# Wafer-edge noise amplification of polynomial overlay models

A polynomial wafer model turns noisy overlay readings at $N$ marks into a predicted overlay at every point of the wafer. The prediction inherits noise from the readings, and this noise depends on position. For a full polynomial of degree $d$ fitted to one overlay component, with marks that represent uniform coverage of a disc, this text derives

$$
\overline{V}=\frac{\sigma^2}{N}\,\frac{(d+1)(d+2)}{2},\qquad
V_{\text{edge}}=\frac{\sigma^2}{N}\,\frac{(d+1)(d+2)(2d+3)}{6},\qquad
\frac{V_{\text{edge}}}{\overline{V}}=\frac{2d+3}{3}.
$$

Here $\overline V$ is the prediction variance averaged over the disc area, and $V_{\text{edge}}$ is its value on the rim.

## 1. Premises and conventions

**Coordinates.** The disc has radius $R$ and is centred on the origin. Scaled coordinates are $u=x/R$ and $v=y/R$, with $u=\rho\cos\theta$, $v=\rho\sin\theta$ and $0\le\rho\le1$. The edge is $\rho=1$. The area average of a function $g$ is

$$
\langle g\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 g\,\rho\,d\rho\,d\theta .
$$

**Model.** One overlay component, for example the $x$ component, is fitted by a polynomial containing every monomial $u^av^b$ with $a+b\le d$. The space of these polynomials is called $P_d$. There are $n+1$ monomials of total degree $n$, so the number of coefficients is

$$
M=\sum_{n=0}^{d}(n+1)=\frac{(d+1)(d+2)}{2}.
$$

The other component has its own coefficients and is fitted separately.

**Noise.** The reading at mark $i$ is $y_i=p(u_i,v_i)+e_i$, where $p$ belongs to $P_d$. The errors $e_i$ have zero mean, equal variance $\sigma^2$ and no correlation between marks. The fit is by unweighted least squares.

**Coverage.** The marks represent the uniform disc in the following sense: for every polynomial $g$ of degree at most $2d$,

$$
\frac1N\sum_{i=1}^{N}g(u_i,v_i)=\langle g\rangle .
$$

The degree $2d$ enters because least squares uses products of two model functions. Section 6 bounds the effect of a departure from this equality.

**Prediction variance.** $V(u,v)$ is the variance of the fitted polynomial at $(u,v)$. It excludes the noise of any new reading taken there.

## 2. The variance as a sum of squares

The sum of squared residuals depends on the fitted polynomial, not on the basis in which it is written. We may therefore choose a convenient basis of $P_d$. Let $\varphi_1,\dots,\varphi_M$ be orthonormal on the disc:

$$
\langle\varphi_j\varphi_k\rangle=\delta_{jk}.
$$

Write the fit as $\hat p=\sum_j\hat\beta_j\varphi_j$. Setting the derivative of the squared residuals with respect to each coefficient to zero gives the normal equations

$$
\sum_{k=1}^{M}G_{jk}\hat\beta_k=\frac1N\sum_{i=1}^{N}\varphi_j(u_i,v_i)\,y_i,\qquad
G_{jk}=\frac1N\sum_{i=1}^{N}\varphi_j(u_i,v_i)\varphi_k(u_i,v_i).
$$

Each product $\varphi_j\varphi_k$ has degree at most $2d$. The coverage premise therefore gives $G_{jk}=\langle\varphi_j\varphi_k\rangle=\delta_{jk}$. The equations decouple:

$$
\hat\beta_j=\frac1N\sum_{i=1}^{N}\varphi_j(u_i,v_i)\,y_i .
$$

Since the errors are uncorrelated with variance $\sigma^2$,

$$
\operatorname{Cov}(\hat\beta_j,\hat\beta_k)
=\frac{\sigma^2}{N^2}\sum_{i=1}^{N}\varphi_j(u_i,v_i)\varphi_k(u_i,v_i)
=\frac{\sigma^2}{N}\delta_{jk}.
$$

All coefficients in this basis carry the same variance and are mutually uncorrelated. The variance of their linear combination $\hat p(u,v)$ is

$$
V(u,v)=\frac{\sigma^2}{N}K_d(u,v),\qquad
K_d(u,v)=\sum_{j=1}^{M}\varphi_j(u,v)^2 .
$$

The geometry is now contained in the dimensionless function $K_d$.

## 3. The mean over the disc

Averaging $K_d$ term by term and using $\langle\varphi_j^2\rangle=1$ gives

$$
\overline V=\frac{\sigma^2}{N}\sum_{j=1}^{M}\langle\varphi_j^2\rangle
=\frac{\sigma^2M}{N}
=\frac{\sigma^2(d+1)(d+2)}{2N}.
$$

Each coefficient adds $\sigma^2/N$ to the mean variance. Because $K_d$ is itself a polynomial of degree at most $2d$, the coverage premise also makes the average of $V$ over the marks equal to this disc average.

## 4. An orthonormal basis with known edge values

The edge variance requires the values of the basis functions at $\rho=1$. We construct the basis from products of a radial polynomial and an angular function.

### Radial polynomials

For integers $m\ge0$ and $k\ge0$, put $n=m+2k$ and $t=\rho^2$. Define

$$
Q_k(t)=\frac{1}{k!\,t^m}\frac{d^k}{dt^k}\left[t^{m+k}(t-1)^k\right],\qquad
R_n^m(\rho)=\rho^mQ_k(\rho^2).
$$

The dependence of $Q_k$ on $m$ is left implicit. After $k$ derivatives every term retains at least the factor $t^m$, so $Q_k$ is a polynomial, of degree $k$. The functions $R_n^m$ are the Zernike radial polynomials. Three properties are needed.

**Edge value.** At $t=1$, a term of the product rule survives when all $k$ derivatives act on $(t-1)^k$. They produce $k!$, hence

$$
Q_k(1)=1,\qquad R_n^m(1)=1 .
$$

**Orthogonality.** Take a power $t^j$ with $j<k$. The weight $t^m$ cancels the denominator of $Q_k$:

$$
\int_0^1t^mQ_k(t)\,t^j\,dt
=\frac1{k!}\int_0^1t^j\frac{d^k}{dt^k}\left[t^{m+k}(t-1)^k\right]dt .
$$

Integrate by parts $k$ times. The boundary terms contain derivatives of the bracket of order at most $k-1$, and these vanish at $t=0$ and at $t=1$. What remains contains the $k$-th derivative of $t^j$, which is zero. Thus $Q_k$ is orthogonal, with weight $t^m$, to every polynomial of lower degree, including every $Q_l$ with $l<k$.

**Norm.** The highest power in the bracket is $t^{m+2k}$. Differentiating it $k$ times and dividing by $k!\,t^m$ gives the leading coefficient of $Q_k$:

$$
c_k=\frac{(m+2k)!}{k!\,(m+k)!}.
$$

In the integral of $t^mQ_k^2$, one factor $Q_k$ may be replaced by $c_kt^k$, because its lower powers are orthogonal to the other factor. Integrating by parts $k$ times, with $d^kt^k/dt^k=k!$, gives

$$
\int_0^1t^mQ_k^2\,dt
=c_k(-1)^k\int_0^1t^{m+k}(t-1)^k\,dt
=c_k\int_0^1t^{m+k}(1-t)^k\,dt .
$$

The last integral is a beta function equal to $(m+k)!\,k!/(m+2k+1)!$. Therefore

$$
\int_0^1t^mQ_k^2\,dt=\frac1{m+2k+1}=\frac1{n+1}.
$$

Since $\rho\,d\rho=dt/2$, the radial norm is

$$
\int_0^1\left[R_n^m(\rho)\right]^2\rho\,d\rho=\frac{1}{2(n+1)} .
$$

### Adding the angular part

For each degree $n\le d$, let $m$ take the values $n,n-2,\dots$ down to 1 or 0. Define

$$
\begin{aligned}
m=0:&\quad \sqrt{n+1}\,R_n^0(\rho),\\
m>0:&\quad \sqrt{2(n+1)}\,R_n^m(\rho)\cos m\theta
\quad\text{and}\quad
\sqrt{2(n+1)}\,R_n^m(\rho)\sin m\theta .
\end{aligned}
$$

These functions form an orthonormal basis of $P_d$, for the following reasons.

- **They are polynomials of degree $n$.** The products $\rho^m\cos m\theta$ and $\rho^m\sin m\theta$ are the real and imaginary parts of $(u+iv)^m$. The remaining factor is a polynomial of degree $k$ in $\rho^2=u^2+v^2$. The total degree is $m+2k=n$.
- **They are orthogonal.** For different $m$, or for a sine paired with a cosine, the angular integral vanishes. For equal $m$ and equal angular function but different $n$, the radial integral vanishes.
- **They are normalised.** For $m=0$ the angular integral is $2\pi$, and the average square is $\frac1\pi\cdot2\pi\cdot(n+1)\cdot\frac1{2(n+1)}=1$. For $m>0$ the angular integral is $\pi$, and the average square is $\frac1\pi\cdot\pi\cdot2(n+1)\cdot\frac1{2(n+1)}=1$.
- **They are complete in $P_d$.** For odd $n$ there are $(n+1)/2$ positive values of $m$, each with two functions. For even $n$ there are $n/2$ positive values, each with two functions, and one function with $m=0$. Both cases give $n+1$ functions. The total is $M$, the dimension of $P_d$, and orthonormal functions are linearly independent.

## 5. The variance at the edge

Group the squares in $K_d$ by degree. For $m>0$, the cosine and sine functions together contribute

$$
2(n+1)\left[R_n^m(\rho)\right]^2(\cos^2m\theta+\sin^2m\theta)
=2(n+1)\left[R_n^m(\rho)\right]^2 .
$$

The angle disappears, so the prediction variance depends on radius alone. At $\rho=1$ every radial polynomial equals 1. Each pair then contributes $2(n+1)$, and a function with $m=0$ contributes $n+1$. This is $n+1$ per function, and there are $n+1$ functions of degree $n$. Their total contribution is $(n+1)^2$, so

$$
K_d(\rho=1)=\sum_{n=0}^{d}(n+1)^2=S_d,\qquad
S_d=\frac{(d+1)(d+2)(2d+3)}6 .
$$

To verify the closed form, note that $S_0=1$ and

$$
S_d-S_{d-1}
=\frac{d+1}{6}\left[(d+2)(2d+3)-d(2d+1)\right]
=\frac{(d+1)(6d+6)}6=(d+1)^2 .
$$

The closed form has the correct first value and the correct increments. Multiplication by $\sigma^2/N$ gives

$$
V_{\text{edge}}=\frac{\sigma^2(d+1)(d+2)(2d+3)}{6N}.
$$

Dividing by the mean from Section 3 gives

$$
\frac{V_{\text{edge}}}{\overline V}=\frac{2d+3}{3}.
$$

The standard deviation at the edge exceeds the root-mean-square value over the disc by the square root of this ratio.

Dividing the variance by its disc mean, here at every radius and not only at the edge, gives the profiles $V(\rho)/\overline V=K_d(\rho)/M$, plotted for degrees 1 to 4 under the coverage premise. Each curve is highest at the rim, where the ratio grows from 1.67 for $d=1$ to 3.67 for $d=4$. For the higher degrees, the rise above the disc mean is confined to a narrower zone near the edge.

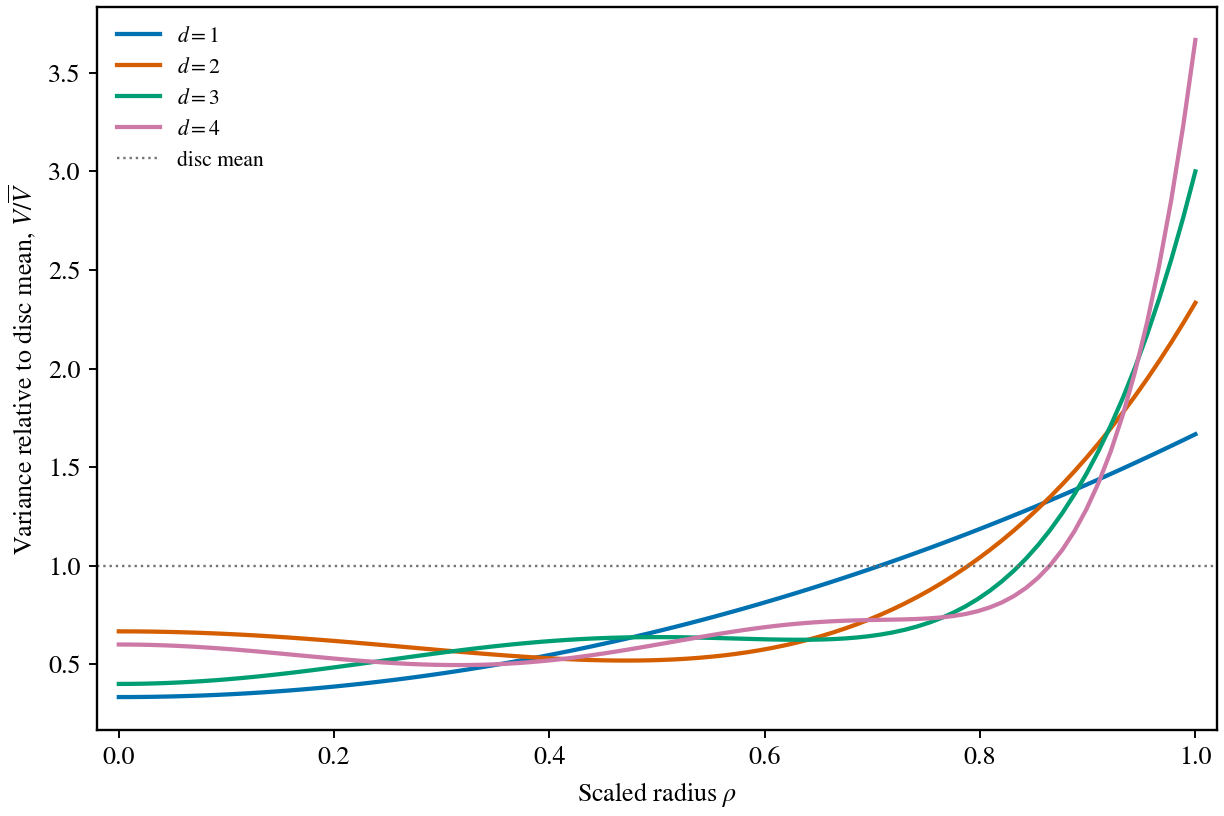

### The cost of each order

Terms of degree $n$ add $(n+1)\sigma^2/N$ to the mean variance but $(n+1)^2\sigma^2/N$ to the edge variance. Their edge cost is thus $n+1$ times their mean cost. The resulting factors are:

| Degree $d$ | $N\overline V/\sigma^2$ | $NV_{\text{edge}}/\sigma^2$ | Variance ratio | Standard-deviation ratio |
|---|---|---|---|---|
| 1 | 3 | 5 | 1.67 | 1.29 |
| 2 | 6 | 14 | 2.33 | 1.53 |
| 3 | 10 | 30 | 3.00 | 1.73 |
| 4 | 15 | 55 | 3.67 | 1.91 |

If the edge standard deviation must not exceed a target $s$, the result requires

$$
N\ge\frac{\sigma^2(d+1)(d+2)(2d+3)}{6s^2}
$$

for a layout that satisfies the coverage premise.

## 6. Bounds for approximate coverage

Suppose a layout does not reproduce the disc averages exactly. In the disc-orthonormal basis, the matrix $G$ of Section 2 then differs from the identity. Let its smallest and largest eigenvalues be $\lambda_{\min}>0$ and $\lambda_{\max}$.

Collect the basis functions at a chosen point in the column vector $\varphi$. The normal equations give the coefficient covariance $\sigma^2G^{-1}/N$, so

$$
V=\frac{\sigma^2}{N}\,\varphi^{\mathsf T}G^{-1}\varphi .
$$

The eigenvalues of $G^{-1}$ lie between $1/\lambda_{\max}$ and $1/\lambda_{\min}$. Since $\varphi^{\mathsf T}\varphi=K_d$,

$$
\frac{\sigma^2K_d}{N\lambda_{\max}}\le V\le\frac{\sigma^2K_d}{N\lambda_{\min}} .
$$

This holds at every point. At the edge $K_d=S_d$, and averaging the inequality over the disc replaces $K_d$ by $M$. Both variance formulas are therefore recovered as the eigenvalues of $G$ approach 1.

## 7. Numerical illustration: a linear model with 40 marks

Consider a 300 mm wafer, so that $R=$ 150 mm, with $N=$ 40 marks. One overlay component is fitted by the linear model

$$
\hat p=T+ax+by .
$$

The mark noise is an assumed $\sigma=$ 0.5 nm. The resulting overlay values are those of this model system.

**Mark layout.** Place ten equally spaced marks on each of four rings, with

$$
\rho_q^2=\frac{2q+1}{8},\qquad q=0,1,2,3 .
$$

The ring radii are 53.0, 91.9, 118.6 and 140.3 mm. For $d=1$, the coverage premise concerns polynomials up to degree 2. On each ring the sums of $e^{i\theta}$ and $e^{2i\theta}$ over the ten angles vanish as geometric series. Consequently the averages of $u$, $v$ and $uv$ are zero, and those of $u^2$ and $v^2$ are equal. The average of $\rho^2$ is

$$
\frac14\cdot\frac{1+3+5+7}{8}=\frac12,
$$

which equals the disc average $2\int_0^1\rho^3\,d\rho$. The averages of $u^2$ and $v^2$ are thus $1/4$, as on the disc. This layout satisfies the premise exactly for the linear model.

**Variance profile.** The orthonormal functions are $1$, $2u$ and $2v$. Their squares add to

$$
V(\rho)=\frac{\sigma^2}{N}(1+4\rho^2).
$$

The first term comes from the translation and the second from the two slopes. The mean and edge values are

$$
\overline V=\frac{3\sigma^2}{N},\qquad V_{\text{edge}}=\frac{5\sigma^2}{N}.
$$

**Values.** The results for the assumed noise are:

| Quantity | Variance (nm²) | Square root (nm) |
|---|---|---|
| Disc mean | 0.0187 | 0.137 |
| Wafer edge | 0.0312 | 0.177 |

At the edge, the translation contributes a standard deviation $\sigma/\sqrt N=$ 0.0791 nm. The slopes together contribute $2\sigma/\sqrt N=$ 0.158 nm. These contributions are uncorrelated, so they add in quadrature to the edge value in the table.

The variance ratio is $5/3=$ 1.67, and the standard-deviation ratio is 1.29. For this linear model, the predicted overlay at the wafer edge therefore has a noise standard deviation 29 percent above the root-mean-square value over the wafer.